Dear colleague,

A spin anomaly below your first heat-capacity reading can remove almost $R\ln 3$ from a third-law entropy. I show this on a model of O$_2$ with two solid--solid transitions. All its thermal and level parameters are assumed, so the numbers belong to the model.

\textbf{The balance.} Quantities are molar, heating is at constant pressure $p$, and $S(0)=0$. With $T_0$ the lowest measured temperature and $T_b$ the boiling point, the entropy of the ideal gas at $(T_b,p)$ is
\begin{equation}
S_{\rm id}=S(T_0)+\int_{T_0}^{T_b}\frac{C_p}{T}\,dT+\sum_i\frac{L_i}{T_i}+p\,\frac{dB}{dT}.
\label{eq:balance}
\end{equation}
The sum covers both solid--solid transitions, melting and boiling. For the last term take $V=RT/p+B(T)$. The Maxwell relation $(\partial S/\partial p)_T=-(\partial V/\partial T)_p$, with real and ideal gas agreeing as $p\to0$, gives
\begin{equation}
S_{\rm id}-S_{\rm real}=\int_0^p\left[\left(\frac{\partial V}{\partial T}\right)_{p'}-\frac{R}{p'}\right]dp'=p\,\frac{dB}{dT}.
\end{equation}

The assumed data are as follows; each $L$ belongs to the upper end of its range.

\begin{center}
\begin{tabular}{lccc}
Phase & Range (K) & $C_p$ (J\,mol$^{-1}$K$^{-1}$) & $L$ (J\,mol$^{-1}$)\\
\hline
solid III & 10--24 & Eq.~(\ref{eq:true}) & 100\\
solid II & 24--44 & 35 & 750\\
solid I & 44--54 & 46 & 450\\
liquid & 54--90 & 53 & 5800
\end{tabular}
\end{center}

The pressure is 100000 Pa, and $dB/dT$ at $T_b$ is an assumed 6 cm$^3$\,mol$^{-1}$K$^{-1}$. I rounded the heat of vaporisation to the nearest hundred from the value that makes the model obey the third law.

\textbf{The attempt, which is wrong.} The first reading is $C_p(T_0)=2.18$ J\,mol$^{-1}$K$^{-1}$. The crystal is an insulator, so the attempt puts
\begin{equation}
C_p(T)=C_p(T_0)\left(\frac{T}{T_0}\right)^3,\qquad 0<T<T_0,
\label{eq:wrong}
\end{equation}
and obtains
\begin{equation}
S_{\rm wrong}(T_0)=\int_0^{T_0}\frac{C_p}{T}\,dT=\frac{C_p(T_0)}{3}.
\end{equation}
This is 0.727 J\,mol$^{-1}$K$^{-1}$. Equation~(\ref{eq:balance}) then returns the wrong total of 161.6 J\,mol$^{-1}$K$^{-1}$.

\textbf{The symptom.} Count the states of the gas independently. Let the molecule have mass $m=32$ amu, spinless nuclei, a frozen vibration and three degenerate spin states. Treat it as a classical rotor with symmetry number 2 and an assumed rotational temperature $\theta_r=2$ K. The ideal-gas chemical potential is $\mu=-kT\ln Y$, with
\begin{equation}
Y=3\left(\frac{2\pi mkT}{h^2}\right)^{3/2}\frac{kT}{p}\,\frac{T}{2\theta_r}.
\end{equation}
Since $Y\propto T^{7/2}$ at fixed $p$, the molar entropy $-N_A(\partial\mu/\partial T)_p$ is
\begin{equation}
S_{\rm stat}=R\left(\ln Y+\frac72\right).
\end{equation}
At $T_b$ it equals 170.5 J\,mol$^{-1}$K$^{-1}$. The calorimetric total falls short by 8.9 J\,mol$^{-1}$K$^{-1}$, within four per cent of $R\ln3$. That points to three spin states whose ordering the calorimeter did not record.

\textbf{The faulty line.} It is Eq.~(\ref{eq:wrong}). Being an insulator removes the electronic term $\gamma T$, but it does not remove low-lying spin levels. The line also assigns the whole first reading to the lattice.

\textbf{The mended derivation.} In solid III let each molecule independently have a singlet ground level and a doublet at $k\theta$ above it, with an assumed $\theta=3$ K. The nondegenerate ground state is consistent with $S(0)=0$. Writing $x=\theta/T$, the spin partition function is $1+2e^{-x}$, and hence
\begin{equation}
S_s(T)=R\left[\ln(1+2e^{-x})+\frac{2xe^{-x}}{1+2e^{-x}}\right],
\end{equation}
\begin{equation}
C_s(T)=T\frac{dS_s}{dT}=R\,\frac{2x^2e^{-x}}{(1+2e^{-x})^2}.
\end{equation}
With a lattice term added, the heat capacity throughout solid III, including below $T_0$, is
\begin{equation}
C_p=\gamma T+\beta T^3+C_s(T),
\label{eq:true}
\end{equation}
so that
\begin{equation}
S(T_0)=\gamma T_0+\frac{\beta T_0^3}{3}+S_s(T_0).
\end{equation}
Here $\gamma=0$, and $\beta=0.002$ J\,mol$^{-1}$K$^{-4}$ is assumed. At $T_0$ the spins supply only 8.3 per cent of $C_p$, yet they supply 93 per cent of $S(T_0)$, which is 9.71 J\,mol$^{-1}$K$^{-1}$.

Where below the first reading does the entropy lie that the cubic extrapolation misses? The figure shows $C_p/T$, so that areas are entropies, up to $T_0=10$ K for $\theta=3$ K and $\beta=0.002$ J\,mol$^{-1}$K$^{-4}$. The spins raise a tall peak far below $T_0$, yet the two curves meet at $T_0$, and the first reading alone cannot tell them apart.

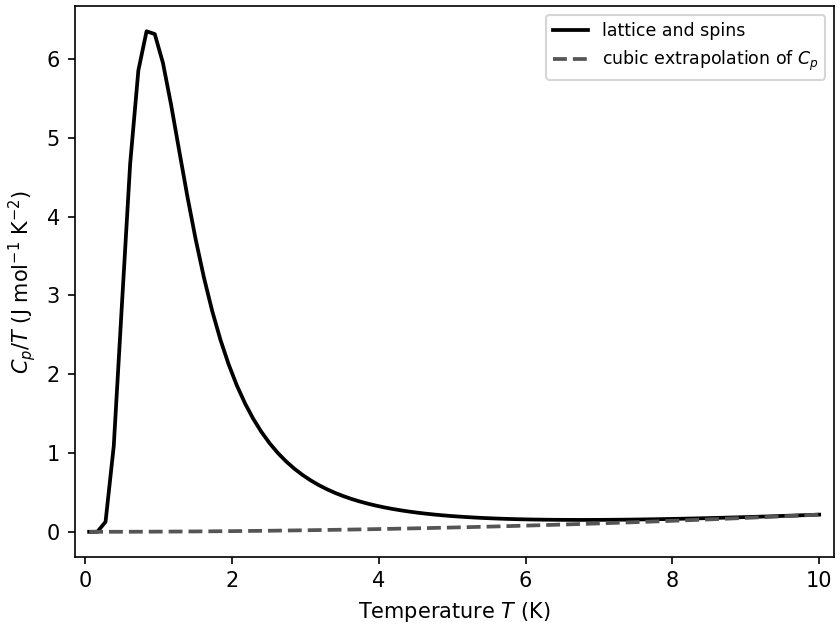

The mended total is 170.6 J\,mol$^{-1}$K$^{-1}$. It differs from the state count by 0.1 J\,mol$^{-1}$K$^{-1}$, which is the effect of rounding the heat of vaporisation.

\textbf{The size of the error.} The first reading fixes $\beta T_0^3=C_p(T_0)-C_s(T_0)$. Subtracting the two extrapolations therefore gives
\begin{equation}
S(T_0)-S_{\rm wrong}(T_0)=S_s(T_0)-\frac{C_s(T_0)}{3}.
\end{equation}
For this model O$_2$ the omission is 8.99 J\,mol$^{-1}$K$^{-1}$, or 5.3 per cent of the mended total. As $\theta/T_0\to0$ at fixed $T_0$, the spin heat capacity at the first reading vanishes while the missing entropy tends to $R\ln3$. A smaller anomaly in the first reading can thus conceal a larger loss of entropy.

Yours,

Your theorist